# Plasmon-pole law for the inelastic mean free path

I follow one electron of charge $-e$, mass $m$ and kinetic energy $E=mv^2/2$ through a uniform electron gas. My premises are these:

- The speed is nonrelativistic, and the field is unretarded, so Poisson's equation suffices.
- The path is straight and the speed is constant. Problem 5 lifts the neglect of recoil.
- The gas has undamped plasmons of one frequency $\omega_p$ for wavevectors $q<q_c$. Other losses are left out.

I use SI units, the time factor $e^{-i\omega t}$, the plasmon energy $E_p=\hbar\omega_p$ and the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$. The length $\lambda$ is the mean path between plasmon excitations.

## Problem 1: the weight of the pole

The gas has $\varepsilon(\omega)=1-\omega_p^2/[\omega(\omega+i\gamma)]$. What does $\omega\,\mathrm{Im}[-1/\varepsilon(\omega)]$ become for $\omega>0$ when $\gamma\to0^+$?

**Solution.** I invert the dielectric function and take the imaginary part:

$$-\frac1\varepsilon=-1-\frac{\omega_p^2}{\omega^2-\omega_p^2+i\gamma\omega},\qquad
\mathrm{Im}\left[-\frac1\varepsilon\right]=\frac{\omega_p^2\,\gamma\omega}{(\omega^2-\omega_p^2)^2+\gamma^2\omega^2}.$$

I multiply by $\omega$ and divide numerator and denominator by $\omega^2$. With $u=\omega-\omega_p^2/\omega$, the integrated weight is

$$\int_0^\infty\omega\,\mathrm{Im}\left[-\frac1\varepsilon\right]d\omega=\omega_p^2J,\qquad J=\int_0^\infty\frac{\gamma\,d\omega}{u^2+\gamma^2}.$$

The substitution $\omega\to\omega_p^2/\omega$ turns $u$ into $-u$ and $d\omega$ into $(\omega_p^2/\omega^2)\,d\omega$, after the limits are put back in order. I add the two forms of $J$ and use $du=(1+\omega_p^2/\omega^2)\,d\omega$:

$$2J=\int_{-\infty}^{\infty}\frac{\gamma\,du}{u^2+\gamma^2}=\pi.$$

So the weight is $\pi\omega_p^2/2$ for every $\gamma>0$. As $\gamma\to0^+$ the integrand vanishes at each $\omega\ne\omega_p$ and the weight gathers at $\omega_p$:

$$\omega\,\mathrm{Im}\left[-\frac1\varepsilon\right]\to\frac{\pi}{2}\,\omega_p^2\,\delta(\omega-\omega_p)\qquad(\omega>0).$$

## Problem 2: the energy lost per length

The electron moves along $\mathbf r=\mathbf vt$. What energy $S$ does it lose per unit length to the plasmons with $q<q_c$, given $q_cv>\omega_p$?

**Solution.** The charge density $-e\,\delta(\mathbf r-\mathbf vt)$ contains the wavevector $\mathbf q$ at the frequency $\omega=\mathbf q\cdot\mathbf v$. Poisson's equation gives

$$\phi(\mathbf r,t)=-\frac{e}{\varepsilon_0}\int\frac{d^3q}{(2\pi)^3}\,\frac{e^{i\mathbf q\cdot(\mathbf r-\mathbf vt)}}{q^2\,\varepsilon(\mathbf q\cdot\mathbf v)}.$$

The force on the electron is $e\nabla\phi$ at $\mathbf r=\mathbf vt$. Its component along $\mathbf v$ is $-S$, so

$$S=\frac{e^2}{\varepsilon_0v}\int\frac{d^3q}{(2\pi)^3}\,\frac{i\omega}{q^2\,\varepsilon(\omega)}.$$

Since $\varepsilon(-\omega)=\varepsilon^*(\omega)$, the term with $\omega\,\mathrm{Re}(1/\varepsilon)$ is odd in $\mathbf q$ and integrates to zero. What remains of $i\omega/\varepsilon$ is $\omega\,\mathrm{Im}(-1/\varepsilon)$, which is even.

Now I write $d^3q=2\pi q^2\,dq\,d\mu$, where $\mu$ is the cosine of the angle between $\mathbf q$ and $\mathbf v$. With $\omega=qv\mu$ I have $d\mu=d\omega/(qv)$, and the two signs of $\omega$ contribute equally:

$$S=\frac{e^2}{2\pi^2\varepsilon_0v^2}\int_0^{q_c}\frac{dq}{q}\int_0^{qv}\omega\,\mathrm{Im}\left[-\frac1{\varepsilon(\omega)}\right]d\omega.$$

By Problem 1 the inner integral is $\pi\omega_p^2/2$ when $qv>\omega_p$ and zero when $qv<\omega_p$. The smallest contributing wavevector is therefore $\omega_p/v$, and

$$S=\frac{e^2\omega_p^2}{4\pi\varepsilon_0v^2}\,\ln\frac{q_cv}{\omega_p}.$$

## Problem 3: from energy loss to mean free path

The loss comes in quanta $\hbar\omega_p$. What is $\lambda$?

**Solution.** All of $S$ sits at the frequency $\omega_p$, so each excitation costs $\hbar\omega_p$. The mean number of excitations per length is

$$\frac1\lambda=\frac{S}{\hbar\omega_p}=\frac{e^2\omega_p}{4\pi\varepsilon_0\hbar v^2}\,\ln\frac{q_cv}{\omega_p}.$$

I insert $e^2/(4\pi\varepsilon_0)=\hbar^2/(ma_0)$ and $mv^2=2E$:

$$\boxed{\frac1\lambda=\frac{E_p}{2a_0E}\,\ln\frac{q_cv}{\omega_p}}$$

## Problem 4: growth with energy

The cutoff $q_c$ is held fixed while $E$ changes. How does $\lambda$ grow, and in what sense does it follow $E/\ln E$?

**Solution.** I define $E_0=m\omega_p^2/(2q_c^2)$, the energy at which $q_cv=\omega_p$. Then $q_cv/\omega_p=\sqrt{E/E_0}$, and

$$\lambda=\frac{4a_0}{E_p}\,\frac{E}{\ln(E/E_0)}\qquad(E>E_0).$$

The local exponent follows by differentiation:

$$\frac{d\ln\lambda}{d\ln E}=1-\frac1{\ln(E/E_0)}.$$

It is positive for $\ln(E/E_0)>1$, so $\lambda$ has its minimum at $\ln(E/E_0)=1$ and grows above it. The exponent stays below 1 and approaches 1 as the logarithm grows.

For the shorthand $E/\ln E$, I measure $E$ in some fixed unit $E_u$. The formula gives

$$\frac{\lambda\,\ln(E/E_u)}{E}=\frac{4a_0}{E_p}\,\frac{\ln(E/E_u)}{\ln(E/E_0)}\to\frac{4a_0}{E_p}\qquad(E/E_0\to\infty).$$

The choice of unit drops out in this limit of the nonrelativistic formula. At finite energy I keep $E_0$ in the logarithm.

## Problem 5: recoil

The electron has wavevector $k=mv/\hbar$ before the loss. How does energy conservation with recoil change the lower limit $\omega_p/v$?

**Solution.** Giving up the momentum $\hbar\mathbf q$ lowers the kinetic energy by $\hbar qv\mu-\hbar^2q^2/(2m)$. I set this equal to $\hbar\omega_p$. At fixed $q$ the derivative of the frequency transfer with respect to $\mu$ is still $qv$, so the integrand $dq/q$ survives and the limits move.

The smallest $q$ belongs to $\mu=1$, where $(k-q)^2=k^2(1-E_p/E)$. Hence

$$q_-=k\left(1-\sqrt{1-E_p/E}\right)=\frac{\omega_p}{v}\,\frac{2}{1+\sqrt{1-E_p/E}},$$

where I used $\omega_p/v=kE_p/(2E)$. The logarithm becomes $\ln(q_c/q_-)$, provided $q_c$ lies between $q_-$ and the largest allowed wavevector $k(1+\sqrt{1-E_p/E})$. Because $q_->\omega_p/v$, recoil lengthens $\lambda$. For $E_p/E\to0$ the lower limit returns to $\omega_p/v$.

## Problem 6: magnesium

An electron with $E=$ 1200 eV inside magnesium excites plasmons of $E_p=$ 10.6 eV. I represent the metal by a uniform gas of electrons of mass $m$ with this plasmon energy, and I choose the cutoff by the model rule $q_c=\omega_p/v_F$, where $v_F$ is the Fermi speed. What are $\lambda$, its growth with energy and the recoil correction?

**Solution.** The plasma frequency fixes the density of the model gas:

$$n=\frac{\varepsilon_0m\omega_p^2}{e^2},\qquad v_F=\frac{\hbar}{m}(3\pi^2n)^{1/3},\qquad E_F=\frac{mv_F^2}{2}.$$

| Quantity | Value |
|---|---|
| density $n$ | 8.15 × 10²² cm$^{-3}$ |
| Fermi energy $E_F$ | 6.85 eV |
| cutoff $q_c$ | 10.4 nm$^{-1}$ |
| lower limit $\omega_p/v$ | 0.784 nm$^{-1}$ |
| $\ln(q_cv/\omega_p)$ | 2.58 |

The cutoff rule makes $q_cv/\omega_p=v/v_F$, so $E_0$ of Problem 4 equals $E_F$. The boxed law then reads

$$\lambda=\frac{2a_0E}{E_p\ln(v/v_F)}=\frac{4a_0E}{E_p\ln(E/E_F)},$$

and its value is $\lambda=$ **4.64 nm**.

The energy lies above the minimum of $\lambda$, so the path grows with energy here. The local exponent is 0.806. Doubling $E$ at fixed $q_c$ multiplies $\lambda$ by

$$\frac{2\ln(E/E_F)}{\ln(2E/E_F)},$$

which is 1.76, less than the factor 2 of a linear law.

For recoil I replace $\omega_p/v$ by $q_-$. The cutoff lies within the allowed range, and $\lambda$ lengthens by 0.086 percent.

The plot below shows $\lambda$ against $E$ with and without recoil, for the model gas with $E_p=$ 10.6 eV and $q_c=$ 10.4 nm$^{-1}$ held fixed. The two curves merge at high energy. Near 18.6 eV, where the law without recoil has its minimum, recoil lengthens the path markedly, and it moves the minimum to a higher energy.

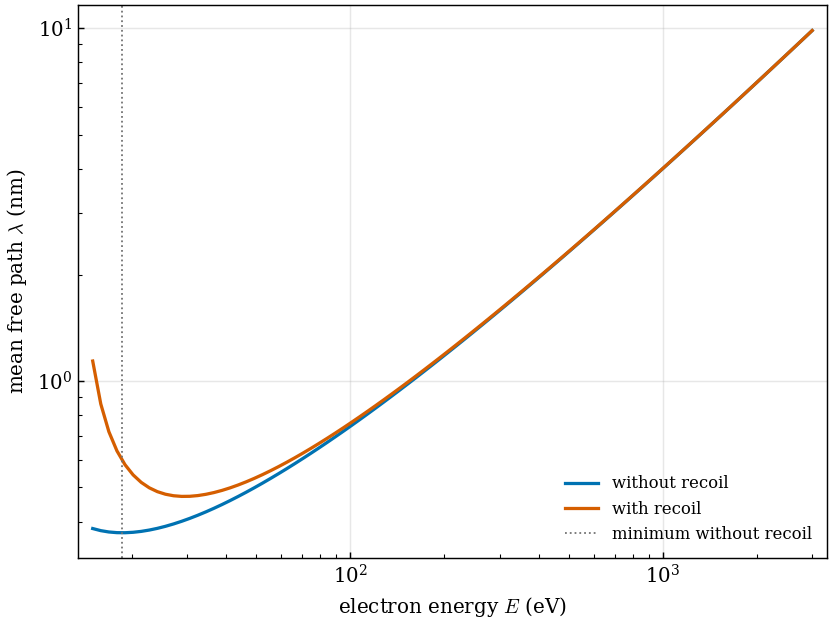

These values belong to the model gas with its chosen cutoff. They count plasmon excitations and leave out every other inelastic process in magnesium.